A single-level quantum dot has $\xi=0.4$ meV and a bias of 1 mV. The curves in panel (c) give its occupation per spin, $n_0$, without interaction, at 1 K. Now add the repulsion $U(n_\uparrow-\tfrac12)(n_\downarrow-\tfrac12)$ with $U=1.2$ meV, and treat it in the Hartree approximation with equal spin occupations $n$. The level then sits at

$$\varepsilon=\xi+U\left(n-\tfrac12\right),$$

where $n$ must itself be the occupation of a level at $\varepsilon$. Using panel (c), estimate the self-consistent $\varepsilon$.

**A.** −0.24 meV  
**B.** 0.08 meV  
**C.** 0.17 meV  
**D.** 0.84 meV

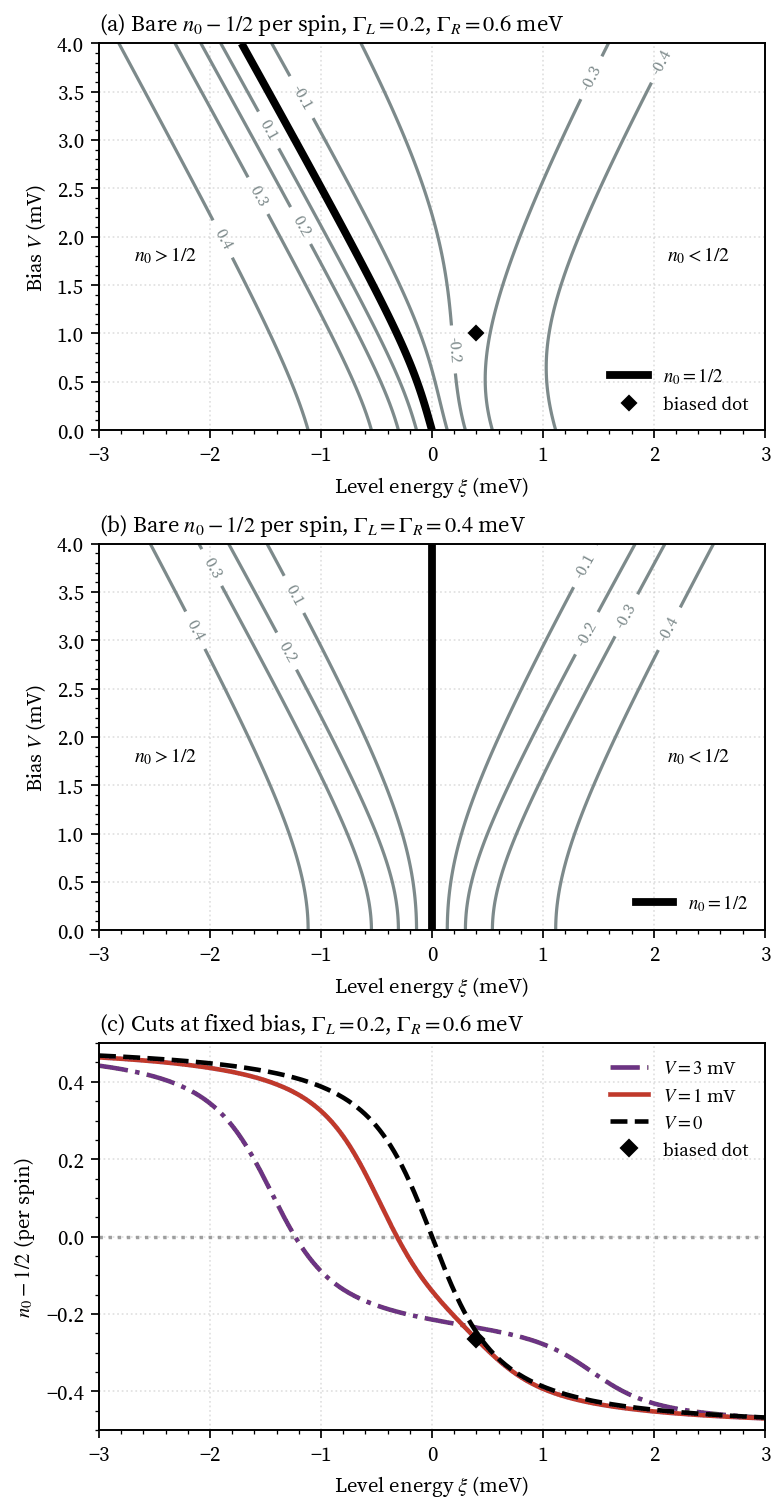

**Answer: C.**

Read the horizontal axis of panel (c) as $\varepsilon$. The Hartree condition becomes a straight line,

$$n-\tfrac12=\frac{\varepsilon-0.4\ \text{meV}}{1.2\ \text{meV}}.$$

Lay a ruler from $(0.4,\,0)$ to $(-0.2,\,-0.5)$. Its crossing with the red curve satisfies both requirements at once, and the height there gives the new occupation. Because the line rises while the red curve falls, there is only one such crossing.

**Why the others fail**

- **A** doubles the shift obtained from the diamond, as if each electron were repelled by both spin densities. In this interaction an electron feels only the opposite spin. The result isn't self-consistent either: at −0.24 meV the red curve is almost back at half filling, so hardly any shift would remain.
- **B** multiplies the diamond's height by $U$ and stops. That is the first iteration, using the occupation of the unshifted level. Lowering the level fills it further, which weakens the shift that lowered it. Here the first step overshoots the self-consistent shift by more than a third.
- **D** is where a line with the opposite slope, $-1/U$, meets the red curve. This reverses the sign of the shift: below half filling, $U(n-\tfrac12)$ is negative and the level must move down.